# How a Gaussian matrix element responds to a narrow derivative coupling

Model the ionic–covalent crossing of NaI by two diabatic states with energy difference $Fx$ and constant coupling $C$. The mixing angle obeys $\tan 2\theta=w/x$ with $w=2C/F$, so the derivative coupling is a Lorentzian of area $\pi/2$:

$$d(x)=-\theta'(x)=\frac{w}{2(x^2+w^2)}.$$

The nuclear functions are frozen Gaussians,

$$g_j=(2a/\pi)^{1/4}e^{-a(x-x_j)^2+ip_j(x-x_j)/\hbar},$$

whose densities have standard deviation $\sigma=1/(2\sqrt a)$. Assume $C$ = 0.03 eV, $F$ = 0.3 eV/Å and $a$ = 0.25 Å⁻²; all numbers below are this model's. Then $w$ = 0.200 Å is smaller than $\sigma$ = 1 Å.

**How does $D=\langle g_i|d|g_j\rangle$ respond to changes from the reference $x_i=x_j=0$, $p_i=p_j$?**

## The tools

Let $\Delta x=x_j-x_i$, $\Delta p=p_j-p_i$, $x_c=(x_i+x_j)/2$ and $S=\langle g_i|g_j\rangle$. Completing the square gives

$$g_i^*g_j=S\sqrt{2a/\pi}\,e^{-2a(x-z)^2},\qquad z=x_c+\frac{i\Delta p}{4a\hbar},$$

$$|S|=\exp\left(-\frac{a\Delta x^2}{2}-\frac{\Delta p^2}{8a\hbar^2}\right).$$

Expanding a function $V$ about $x_c$ and integrating term by term yields the formal series

$$\frac{V_{ij}}{S}=V(x_c)+\frac{i\Delta p}{4a\hbar}V'(x_c)+\frac{V''(x_c)}{2}\left[\frac1{4a}-\frac{\Delta p^2}{16a^2\hbar^2}\right]+\dots$$

Zeroth order is the saddle-point rule. Averaging first-order expansions about the bra and ket centres needs no midpoint data:

$$\frac{V_{ij}}{S}\approx\frac12\sum_{n=i,j}\left[V(x_n)+V'(x_n)(z-x_n)\right].$$

*Predict: at the reference, does second order improve the saddle-point value $1/(2w)$ = 2.50 Å⁻¹?*

No. It gives $(1-\sigma^2/w^2)/(2w)$ = −60 Å⁻¹, negative although the integrand is positive. Instead insert $d(x)=\frac14\int e^{-w|k|+ikx}\,\mathrm dk$ and integrate over $x$ first:

$$\frac DS=\frac14\int_{-\infty}^{\infty}e^{-w|k|+ikz-k^2/(8a)}\,\mathrm dk=\frac{\sqrt{2\pi a}}4\left[E(s-i\zeta)+E(s+i\zeta)\right],$$

where $E(y)=e^{y^2}\operatorname{erfc}y$, $s=\sqrt{2a}\,w$ and $\zeta=\sqrt{2a}\,z$. The reference value is 0.538 Å⁻¹.

## Reason first

As $w\to0$, $d$ tends to $(\pi/2)\delta(x)$, so

$$|D|\to\sqrt{\pi a/2}\,e^{-a(x_i^2+x_j^2)}.$$

*Predict the sign and size of each change before reading its answer.*

1. **Halve $C$.** The peak doubles at fixed area, concentrating the coupling where the density is highest. Since $E(y)\approx1-2y/\sqrt\pi$ for small $y$, $|D|$ rises by a fraction of about $s/\sqrt\pi$, or 8%.
2. **Quadruple $a$.** The central density doubles, but the Gaussians cut off more of the Lorentzian tails. Thus $|D|$ rises less than twofold.
3. **Set $\Delta p=2\hbar/\sigma$.** The overlap drops to $e^{-2}$, but the phase turns by just 0.40 rad over the distance $w$. Thus $|D|$ falls, though less than the overlap.
4. **Move both centres to $\sigma$.** The density at the crossing falls by the factor $e^{-1/2}$, and $|D|$ roughly follows.
5. **Separate the centres to $\pm\sigma$.** Since $z$ is unchanged, $|D|$ falls with $|S|$, by the factor $e^{-1/2}$.

## Then calculate

Each entry is $|D|$ divided by that method's own reference value.

| Change | Narrow limit | Full integral | Saddle point |
|---|---|---|---|
| 1 | 1 | 1.08 | 2 |
| 2 | 2 | 1.74 | 1 |
| 3 | 1 | 0.793 | 0.135 |
| 4 | 0.607 | 0.656 | 0.0385 |
| 5 | 0.607 | 0.607 | 0.607 |

The saddle-point rule predicts the right ratio for change 5 and misses the other four.

The width $w$ decides which approximation holds, as the plot of the reference value of $D$ at fixed $\sigma$ = 1 Å shows: the full integral approaches the saddle-point value $1/(2w)$ for $w\gg\sigma$ but levels off at the narrow limit $\sqrt{\pi a/2}$ = 0.627 Å⁻¹ for $w\ll\sigma$. The model's $w$ = 0.200 Å lies near this plateau, so halving $C$, and with it $w$, barely raises $D$ while the saddle-point value doubles.

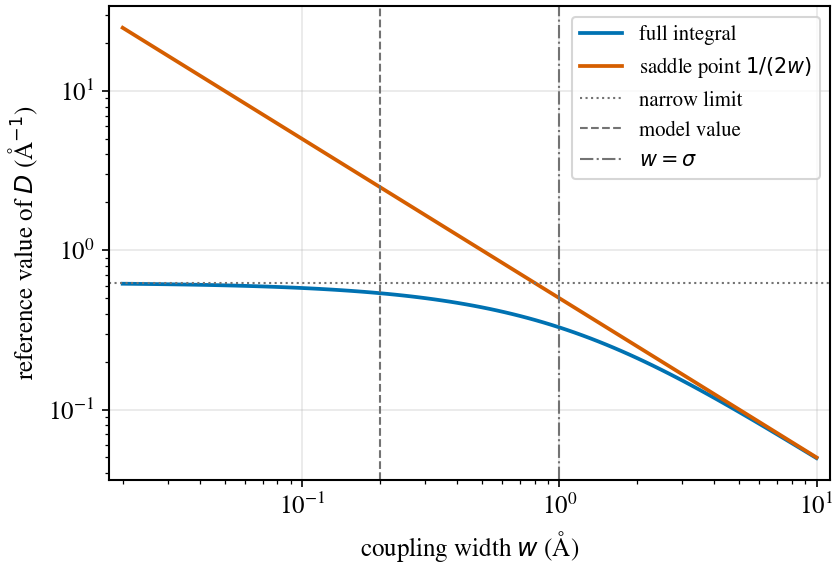

*Predict: does bra–ket averaging do better?*

For changes 1–4 its slope terms vanish and it equals the saddle-point rule. For change 5 it gives 0.0682 instead of 0.607, because it samples $d$ and $d'$ at $\pm\sigma$, outside the narrow peak between the centres.